# Notes: limits and scaling of superradiance in an open exciton chain

## Model and units

I take $N$ identical perylene diimides in a line at spacing $a$, each a two-level system with transition energy $E_0$ and a real transition dipole $\mu$ along the chain axis. I keep one excitation and nearest-neighbour coupling $-V$ with $V>0$:

$$H=E_0\sum_{n=1}^{N}|n\rangle\langle n|-V\sum_{n=1}^{N-1}\big(|n\rangle\langle n+1|+|n+1\rangle\langle n|\big).$$

My premises are $V\ll E_0$, vacuum surroundings, no disorder or vibrations, and golden-rule emission with a radiative width far below the spacing of states that light can mix.

With $M=N+1$ and $\theta_k=\pi k/M$, the open ends give

$$\psi_k(n)=\sqrt{2/M}\,\sin(\theta_k n),\qquad E_k=E_0-2V\cos\theta_k .$$

The lowest state is $k=1$. One molecule emits at the rate

$$\Gamma_0=\frac{E_0^3\mu^2}{3\pi\varepsilon_0\hbar^4c^3}.$$

The golden rule is quadratic in $\mu$, so $\mu$ cancels from $\Gamma_1/\Gamma_0$. That ratio depends on $N$, $V/E_0$ and $\kappa=E_1a/(\hbar c)$. Thermal population adds $k_BT/V$, and the width premise adds $\hbar\Gamma_0/V$.

## One amplitude for all lengths

I need $A_k(q)=\sum_n\psi_k(n)e^{iqn}$, where $q$ is the photon phase advance per site. I multiply $\psi_k(n+1)+\psi_k(n-1)=2\cos\theta_k\,\psi_k(n)$ by $e^{iqn}$ and sum, using $\psi_k(0)=\psi_k(M)=0$:

$$2(\cos q-\cos\theta_k)A_k=\psi_k(1)+\psi_k(N)e^{iqM}.$$

Since $\psi_k(N)=(-1)^{k+1}\psi_k(1)$, odd $k$ gives

$$|A_k(q)|^2=\frac{2}{M}\,\frac{\sin^2\theta_k\cos^2(qM/2)}{(\cos q-\cos\theta_k)^2}.$$

At $q=0$ the dipole squared is $\mu^2F_k$, with

$$F_k=\frac{2}{N+1}\cot^2\frac{\pi k}{2(N+1)}\ \ (k\text{ odd}),\qquad F_k=0\ \ (k\text{ even}).$$

Completeness gives $\sum_kF_k=N$.

The orientation-averaged oscillator strength is $f_k=2m_eE_k\mu^2F_k/(3\hbar^2e^2)$, so $f_1/f_0=F_1E_1/E_0$, where $f_0$ belongs to one molecule. The rate carries the cube of the energy ratio:

$$\frac{\Gamma_1}{\Gamma_0}=\left(\frac{E_1}{E_0}\right)^3R,\qquad R=\frac34\int_{-1}^{1}(1-u^2)\,|A_1(\kappa u)|^2\,du .$$

Here $u$ is the cosine between photon direction and chain, and $\frac34(1-u^2)$ is the normalised dipole pattern.

## Chain length $N$, at $\kappa\to0$

**Short.** $F_1=N$ for $N=1$ and $N=2$. The first shortfall comes at $N=3$, where $F_1=3/2+\sqrt2$ and the missing $3/2-\sqrt2$ sits in $k=3$.

**Long.** From $\cot^2x=x^{-2}-2/3+O(x^2)$,

$$F_1=\frac{8(N+1)}{\pi^2}-\frac{4}{3(N+1)}+O(N^{-3}).$$

The share $F_1/N$ tends to $8/\pi^2$, or 81.1 %, with leading correction $8/(\pi^2N)$.

**Crossover.** The lines $F_1=N$ and $F_1=8(N+1)/\pi^2$ meet at $N_c=8/(\pi^2-8)$, which is 4.28. Five sites lie just beyond it, and their share is still above the long-chain limit.

## Coupling $V/E_0$

For small coupling,

$$\left(\frac{E_1}{E_0}\right)^3=1-\frac{6V\cos\theta_1}{E_0}+O(V^2/E_0^2).$$

The linear term reaches one at $V=E_0/(6\cos\theta_1)$. Formally the cube vanishes at $V=E_0/(2\cos\theta_1)$, but that large regime violates $V\ll E_0$, so I do not use it.

## Optical length $\Lambda=\kappa M$

**Small.** Expanding the amplitude gives $|A_1|^2=F_1(1-vq^2+\dots)$ with

$$v=\frac{M^2}{4}-\frac{1}{1-\cos\theta_1}.$$

The dipole pattern has $\langle u^2\rangle=1/5$, hence

$$R=F_1\left(1-\frac{\kappa^2v}{5}+\dots\right),\qquad v\to M^2\left(\frac14-\frac{2}{\pi^2}\right)\ \text{for long chains}.$$

**Large.** I let $\kappa\to0$ and $\Lambda\to\infty$. Then $|A_1|^2$ is concentrated near $q=0$. Parseval's theorem for $\psi_1$ and its derivative gives area $2\pi$ and second moment $2\pi\theta_1^2$. The tails fall as $q^{-4}$, so cutting them at $|q|=\kappa$ costs a relative $O(\Lambda^{-3})$:

$$R=\frac{3\pi}{2\kappa}\left(1-\frac{\pi^2}{\Lambda^2}+O(\Lambda^{-3})\right).$$

The enhancement stops growing with $N$.

**Crossover.** Equating $8M/\pi^2$ with $3\pi/(2\kappa)$ gives $M_\lambda=3\pi^3/(16\kappa)$, a length $Ma$ of $3\pi^2/32$ wavelengths.

**Width premise.** Light mixes $k=1$ with $k=3$, whose long-chain spacing is $8\pi^2V/M^2$. Setting this equal to $\hbar\gamma\,8M/\pi^2$, with $\gamma=\Gamma_0(E_1/E_0)^3$, gives

$$M_g=\left(\frac{\pi^4V}{\hbar\gamma}\right)^{1/3}.$$

The golden rule needs $M\ll M_g$ while $R$ grows linearly. The saturation law needs $\hbar\gamma\,3\pi/(2\kappa)\ll8\pi^2V/M^2$, which a sufficiently small $\mu$ provides at fixed $M$.

## Temperature $k_BT/V$

I now assume thermal equilibrium within the exciton band before emission, and work at leading order in $V/E_0$ and $\kappa$:

$$R_T=\frac{\sum_kF_ke^{-E_k/k_BT}}{\sum_ke^{-E_k/k_BT}}.$$

**Cold.** The dark $k=2$ state takes population first. With $\Delta=E_2-E_1$,

$$R_T\simeq F_1\left(1-e^{-\Delta/k_BT}\right).$$

**Hot.** I use $\sum_k(E_k-E_0)=0$ and $\sum_kF_k(E_k-E_0)=-2V(N-1)$. The second sum is the expectation value of $H-E_0$ in the unnormalised state $\sum_n|n\rangle$. Then

$$R_T=1+\frac{2V(N-1)}{Nk_BT}+O\big((V/k_BT)^2\big).$$

**Crossover.** I place it at $k_BT=\Delta$. For long chains $\Delta\to3\pi^2V/M^2$, so $M_T=\pi\sqrt{3V/k_BT}$.

## Numbers for five perylene diimides

These are model inputs, all assumed: $E_0$ = 2.3 eV, $V$ = 25 meV, $a$ = 1.5 nm, and $\mu=ed$ with $d$ = 0.17 nm.

| Quantity | Value |
|---|---|
| $F_1,\ F_3,\ F_5$ | 4.64, 0.333, 0.0239 |
| Share $F_1/N$ | 92.9 % |
| Two-term long-chain form of $F_1$ | 4.64 |
| $(E_1/E_0)^3$ | 0.945 |
| $V$ at which its linear correction reaches one | 443 meV |
| $\kappa$ | 0.0172 |
| Relative size correction $\kappa^2v/5$ | 9.04 × 10⁻⁵ |
| $f_0,\ f_1$ | 0.582, 2.65 |
| $1/\Gamma_0,\ 1/\Gamma_1$ | 7.49 ns, 1.71 ns |
| $\hbar\Gamma_1/(E_3-E_1)$ | 8.90 × 10⁻⁶ |
| Thermal crossover $\Delta/k_B$ | 212 K |

The rate enhancement is $\Gamma_1/\Gamma_0$ = 4.39. The energy factor lowers it from $F_1$ by more than the finite wavelength does.

| $T$ (K) | $R_T$, full average | Limiting form |
|---|---|---|
| 77 | 4.36 | cold: 4.35 |
| 300 | 2.63 | hot: 2.55 |

The two temperatures lie on opposite sides of the crossover. At 77 K the long-chain formula places the crossover length at $M_T$ = 10.6.

The cold form follows the full average $R_T$ at low temperature and drops below it on heating, whereas the hot form overshoots at low temperature and stays close to the average above the crossover. The curves show all three against $T$ for five sites with $V$ = 25 meV, at leading order in $V/E_0$ and $\kappa$; the vertical line marks $T=\Delta/k_B$.

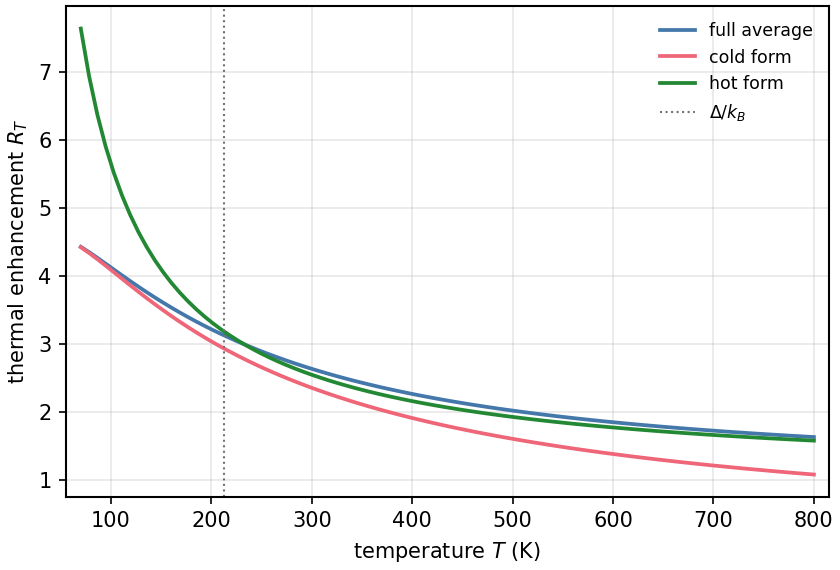

To extend the chain at fixed assumed parameters, I use $E_1\to E_0-2V$. This gives $M_\lambda$ = 340 and $M_g$ = 309. Since $M_g<M_\lambda$, the width premise is lost before the saturation regime is reached. Because $M_g\propto\mu^{-2/3}$ at fixed $V$, a sufficiently weak dipole reverses that order. For five sites the width premise holds, and the $k=1$ state is superradiant by nearly its full dipole factor $F_1$.